# Ripple coefficients from the first moment of the mean crater

An ion beam strikes a nearly flat surface at the angle $\theta$ from its normal. Each ion changes the surface height near its impact point, and the average of this change over many impacts is the mean crater. Let $M(\theta)$ be the first moment of the mean crater along the projected beam. For craters that depend on the local slope but not on the local curvature, small height deviations $u$ obey

$$u_t=S_x\,u_{xx}+S_y\,u_{yy},$$

$$S_x=\frac{d}{d\theta}\big[J\cos\theta\,M(\theta)\big],\qquad S_y=J\cos\theta\cot\theta\,M(\theta).$$

Here $u$ is measured from the uniformly receding surface, in a frame that moves with the ripple drift. A negative coefficient means growth. The steps below derive these statements.

## Conventions

The solid lies below $z=h(x,y,t)$, and $z$ points outward along the normal of the mean surface. Subscripts denote partial derivatives. The beam travels along the unit vector

$$\mathbf d=(\sin\theta,\,0,\,-\cos\theta),\qquad 0<\theta<\pi/2,$$

so $+x$ is the direction of the projected beam. Angles in derivatives are in radians. The flux $J$ counts ions per unit time and per unit area perpendicular to the beam.

On a plane facet with incidence angle $\varphi$, let $\xi$ be the distance from the impact point along the projected beam, and $\eta$ the distance across it. The mean height change per ion, $g(\xi,\eta;\varphi)$, is measured along the outward normal and is positive where material is gained. Its moments are

$$M_0(\varphi)=\iint g\,d\xi\,d\eta,\qquad M(\varphi)=\iint \xi\,g\,d\xi\,d\eta .$$

$M_0$ is a volume per ion, and $M$ is a volume times a length per ion.

## Premises

1. The primary beam reaches every surface point, and no other process moves the surface.
2. The mean surface velocity is the sum of the mean height changes of all impacts. It is linear in $g$.
3. An impact makes the crater of a plane facet tangent to the surface at the impact point. Neither $M_0$ nor any other moment depends on curvature.
4. The target has no preferred in-plane direction and is mirror symmetric, so $g$ is even in $\eta$ and $\iint\eta\,g\,d\xi\,d\eta=0$.
5. Slopes are small compared with 1 and with $\tan\theta$, so terms linear in $h$ are kept.
6. The surface varies slowly over the width of a crater, so derivatives of $h$ up to the second are kept. The moments of $g$ are finite and smooth in $\varphi$.

## Step 1: local angle and local beam direction

Write $p=h_x$, $q=h_y$ and $N=\sqrt{1+p^2+q^2}$. The outward normal is $\mathbf n=(-p,-q,1)/N$, so the local incidence angle obeys

$$\cos\varphi=-\mathbf d\cdot\mathbf n=\frac{\cos\theta+p\sin\theta}{N}.$$

To first order in the slopes $N=1$. Comparison with $\cos(\theta-p)=\cos\theta+p\sin\theta$ to the same order gives

$$\varphi=\theta-h_x .$$

A surface that rises along the projected beam faces the beam more directly.

The projected beam direction on the facet is

$$\mathbf t=\frac{\mathbf d+\cos\varphi\,\mathbf n}{\sin\varphi}.$$

It is tangent to the facet because $\mathbf t\cdot\mathbf n=(-\cos\varphi+\cos\varphi)/\sin\varphi=0$. It has unit length because $|\mathbf d+\cos\varphi\,\mathbf n|^2=1-2\cos^2\varphi+\cos^2\varphi=\sin^2\varphi$.

Its lateral components are

$$t_x=\frac{\sin\theta-p\cos\varphi/N}{\sin\varphi},\qquad t_y=-\frac{q\cos\varphi}{N\sin\varphi}.$$

Since $\sin\varphi=\sin\theta-p\cos\theta$ to first order, the numerator and denominator of $t_x$ agree to that order. Hence

$$t_x=1,\qquad t_y=-\cot\theta\,h_y .$$

A slope across the beam leaves the incidence angle unchanged to first order, but it turns the projected beam downhill.

## Step 2: arrival rate

A patch $dx\,dy$ of the reference plane carries the surface area $N\,dx\,dy$. The ions arrive on it at the rate $J\cos\varphi\,N\,dx\,dy$. The arrival rate per unit reference area is therefore

$$Q=J(\cos\theta+h_x\sin\theta),$$

which equals $J\cos\varphi$ to first order.

## Step 3: height rate as a sum over impacts

Let $\mathbf r=(x,y)$ and let $\mathbf R$ be a lateral offset from an impact at $\mathbf r'$. Define $K(\mathbf R;\mathbf r')\,d^2R$ as the mean volume that this ion adds above the lateral patch $d^2R$. Volume per unit time and reference area is $h_t$, so premise 2 gives

$$h_t(\mathbf r)=\iint Q(\mathbf r')\,K(\mathbf r-\mathbf r';\mathbf r')\,d^2r'.$$

The moments of $K$ follow from those of $g$. The facet element $d\xi\,d\eta$ gains the volume $g\,d\xi\,d\eta$. Its position relative to the impact is $\xi\,\mathbf t+\eta\,\mathbf b$, where the unit vector $\mathbf b$ lies in the facet across $\mathbf t$. The sum of the volumes gives

$$\iint K\,d^2R=M_0(\varphi).$$

The sum of volume times lateral position gives

$$\iint \mathbf R\,K\,d^2R=M(\varphi)\,(t_x,t_y),$$

because the moment in $\eta$ vanishes by premise 4.

## Step 4: expansion in moments

Substitute $\mathbf r'=\mathbf r-\mathbf R$. The integrand becomes the product $QK$ with its position argument shifted from $\mathbf r$ to $\mathbf r-\mathbf R$. A Taylor expansion in this shift, with the explicit offset in $K$ held fixed, gives

$$h_t=A_0-\nabla\cdot\mathbf A_1+\tfrac12\sum_{i,j}\partial_i\partial_j A_{2,ij}-\dots$$

with

$$A_0=QM_0(\varphi),\quad \mathbf A_1=QM(\varphi)(t_x,t_y),\quad A_{2,ij}=Q\iint R_iR_jK\,d^2R .$$

By premise 3 every moment depends on position through the slopes. The linear part of the $n$th moment is therefore proportional to first derivatives of $h$. After $n$ further derivatives it contributes derivatives of order $n+1$. Thus $A_0$ supplies first derivatives, $\mathbf A_1$ supplies second derivatives, and $A_2$ starts at third derivatives, which premise 6 drops.

## Step 5: linear equation

Define

$$V(\theta)=J\cos\theta\,M_0(\theta),\qquad F(\theta)=J\cos\theta\,M(\theta).$$

With $\varphi=\theta-h_x$, the zeroth moment is

$$A_0=V(\theta)-V'(\theta)\,h_x .$$

The components of the first moment are

$$A_{1x}=F(\theta)-F'(\theta)\,h_x,\qquad A_{1y}=-F(\theta)\cot\theta\,h_y .$$

The minus sign of the divergence cancels the minus signs in front of the slopes:

$$-\nabla\cdot\mathbf A_1=F'(\theta)\,h_{xx}+F(\theta)\cot\theta\,h_{yy}.$$

The complete linear equation is

$$h_t=V-V'h_x+S_xh_{xx}+S_yh_{yy},$$

with $S_x=F'(\theta)$ and $S_y=F(\theta)\cot\theta$. These are the coefficients stated at the top.

## Step 6: moving frame and stability

Set $h(x,y,t)=Vt+u(\tilde x,y,t)$ with $\tilde x=x-V't$. The time derivative is $h_t=V-V'u_{\tilde x}+u_t$, where the last term is taken at fixed $\tilde x$. The constant and the first-derivative term cancel, leaving

$$u_t=S_xu_{\tilde x\tilde x}+S_yu_{yy}.$$

For $u\propto e^{i(k_x\tilde x+k_yy)+\sigma t}$ this gives

$$\sigma=-S_xk_x^2-S_yk_y^2 .$$

If $S_x<0$, ripples whose wavevector lies along the projected beam grow. If $S_y<0$, ripples whose wavevector lies across it grow. The growth rate of an unstable direction rises as the square of the wavenumber, so this equation selects no wavelength.

## The curvature premise

Suppose that the volume per ion had the linear curvature dependence $M_0(\varphi)+C_xh_{xx}+C_yh_{yy}$. Then $A_0$ would gain $J\cos\theta\,(C_xh_{xx}+C_yh_{yy})$. The coefficients would change by $J\cos\theta\,C_x$ and $J\cos\theta\,C_y$.

A linear curvature dependence of $M$ has a different effect. It enters through $\nabla\cdot\mathbf A_1$ and produces third derivatives. The stated coefficients therefore require that the curvature dependence of $M_0$ be absent; its absence from $M$ alone does not suffice.

## Two consequences

**Normal incidence.** At $\theta=0$ the beam selects no lateral direction, so $M(0)=0$. With $M=M'(0)\,\theta+\dots$, both coefficients tend to the same value:

$$S_x\to JM'(0),\qquad S_y\to JM'(0).$$

The limit also holds at $\theta=0$ itself. There the lateral part of $\mathbf d$ vanishes, and $\mathbf A_1=Q\,(M/\sin\varphi)\cos\varphi\,(n_x,n_y)$ becomes $-JM'(0)\nabla h$ to first order.

**Sign change of $S_x$.** Let $M$ be smooth and bounded up to grazing incidence. Then $F$ vanishes at $\theta=0$, where $M=0$, and at $\theta=\pi/2$, where $\cos\theta=0$. Integration gives

$$\int_0^{\pi/2}S_x\,d\theta=F(\pi/2)-F(0)=0 .$$

Unless $M$ vanishes throughout the interval, $S_x$ takes both signs. If $M>0$ in the interval, $S_y$ stays positive there, while $S_x$ is negative for some angles.

## Check with a crater of finite width

A Gaussian crater permits the linear response to be found without an expansion in moments. Take $M_0\neq0$, a constant width $w$ and the centre $\ell(\theta)=M/M_0$:

$$g=\frac{M_0}{2\pi w^2}\exp\!\left[-\frac{(\xi-\ell)^2+\eta^2}{2w^2}\right].$$

For a height perturbation $\propto e^{ikx}$, the facets tilt along $x$, and $K$ equals $g(X,Y;\varphi)$ to first order, with $\mathbf R=(X,Y)$. The linear part of $QK$ is $-h_x(\mathbf r')\,\partial_\theta[J\cos\theta\,g]$. The slope at the impact point carries the factor $ik\,e^{-ikX}$ relative to the height at $\mathbf r$. Hence

$$\sigma=-ik\frac{d}{d\theta}\left[J\cos\theta\,M_0\,e^{-ik\ell-k^2w^2/2}\right].$$

Its real part is

$$\operatorname{Re}\sigma=-k\,e^{-k^2w^2/2}\frac{d}{d\theta}\left[J\cos\theta\,M_0\sin(k\ell)\right].$$

For small $k$, $M_0\sin(k\ell)\to kM$, and the growth rate becomes $-S_xk^2$. This agrees with Step 6 in both sign and factor.

## Numerical illustration: 1 keV Xe⁺ on a model germanium target

The target is a model with assumed crater parameters, so the results belong to the model and not to measured germanium. The beam consists of singly charged Xe⁺ ions with an energy of 1 keV. Its current density perpendicular to the beam is 0.1 mA/cm², and the incidence angle is 60°.

Two contributions make up the crater:

- Relocation without loss of volume has the moment $A\sin\theta$, with the assumed value $A=$ 0.5 nm⁴.
- Erosion removes the volume $v/\cos\theta$ per ion, with the assumed value $v=$ 0.05 nm³. The removed volume is centred at $a\sin\theta$ downstream of the impact, with the assumed length $a=$ 2 nm.

This form is assumed from normal incidence up to 75°. Removal counts as a negative height change, so

$$M_0=-\frac{v}{\cos\theta},\qquad M=A\sin\theta-va\tan\theta .$$

Multiplication by $J\cos\theta$ gives $F=J(A\sin\theta\cos\theta-va\sin\theta)$. The coefficients are

$$S_x=J(A\cos2\theta-va\cos\theta),\qquad S_y=J(A\cos^2\theta-va\cos\theta).$$

The condition $S_x=0$ is a quadratic equation for $c=\cos\theta$, namely $2Ac^2-va\,c-A=0$. Its roots have the negative product $-1/2$, so one root is positive:

$$\cos\theta_c=\frac{va}{4A}+\sqrt{\left(\frac{va}{4A}\right)^2+\frac12}.$$

This gives $\theta_c=$ 40.6°. Above this angle $\cos\theta$ lies between the two roots, and $S_x$ is negative. The other coefficient, $S_y=J\cos\theta\,(A\cos\theta-va)$, is positive throughout the assumed angular range, because $A\cos\theta>va$ even at its upper end.

The plot below shows both coefficients against the incidence angle, at the fixed current density of 0.1 mA/cm² and with $A=$ 0.5 nm⁴, $v=$ 0.05 nm³ and $a=$ 2 nm. They start from the same positive value at normal incidence. $S_x$ then falls through zero at $\theta_c$, while $S_y$ decreases towards zero but stays positive up to 75°.

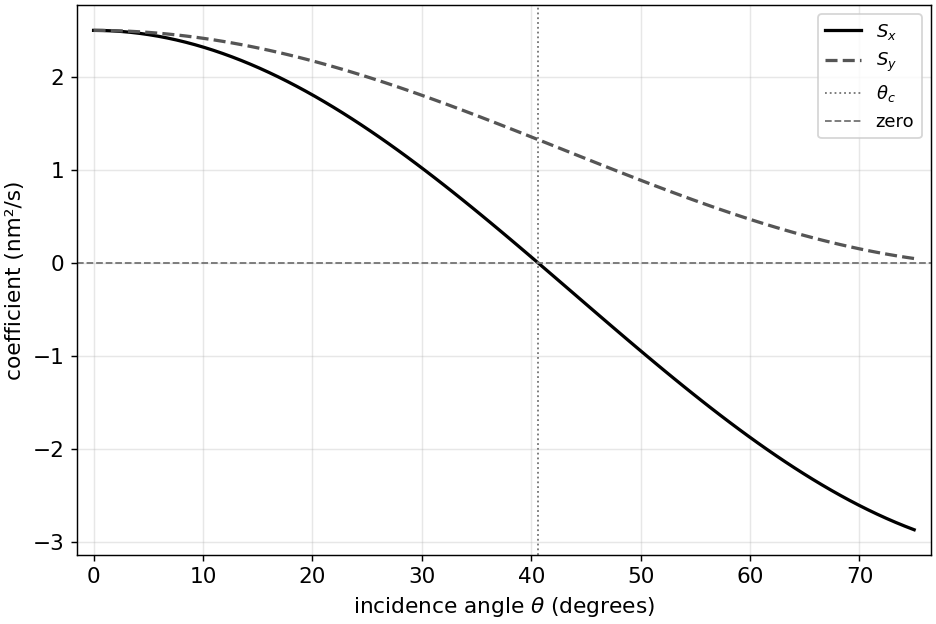

Each ion carries one elementary charge $e$, so $J=j/e$, where $j$ is the current density. The ripples have the wavelength $\lambda=$ 50 nm and the wavenumber $k=2\pi/\lambda$. The exposure lasts 60 s.

| Quantity | Value |
|---|---|
| Ion flux $J$ | 6.24 nm⁻² s⁻¹ |
| $S_x$ | −1.87 nm²/s |
| $S_y$ | 0.468 nm²/s |
| Growth rate, wavevector along $x$ | 0.0296 s⁻¹ |
| Time for growth by the factor $e$ | 33.8 s |
| Amplitude factor, wavevector along $x$ | 5.90 |
| Amplitude factor, wavevector along $y$ | 0.642 |

The mean surface recedes at $Jv=$ 0.312 nm/s. Since $V=-Jv$ does not depend on $\theta$ in this model, $V'=0$ and the ripples do not drift.

An initial amplitude of 0.1 nm along $x$ becomes 0.590 nm. The largest slope at the end is 0.0741, below one tenth and below $\tan\theta$. Within the model at this incidence angle, ripples with their wavevector along the projected beam grow, while ripples of equal wavelength with their wavevector across it decay.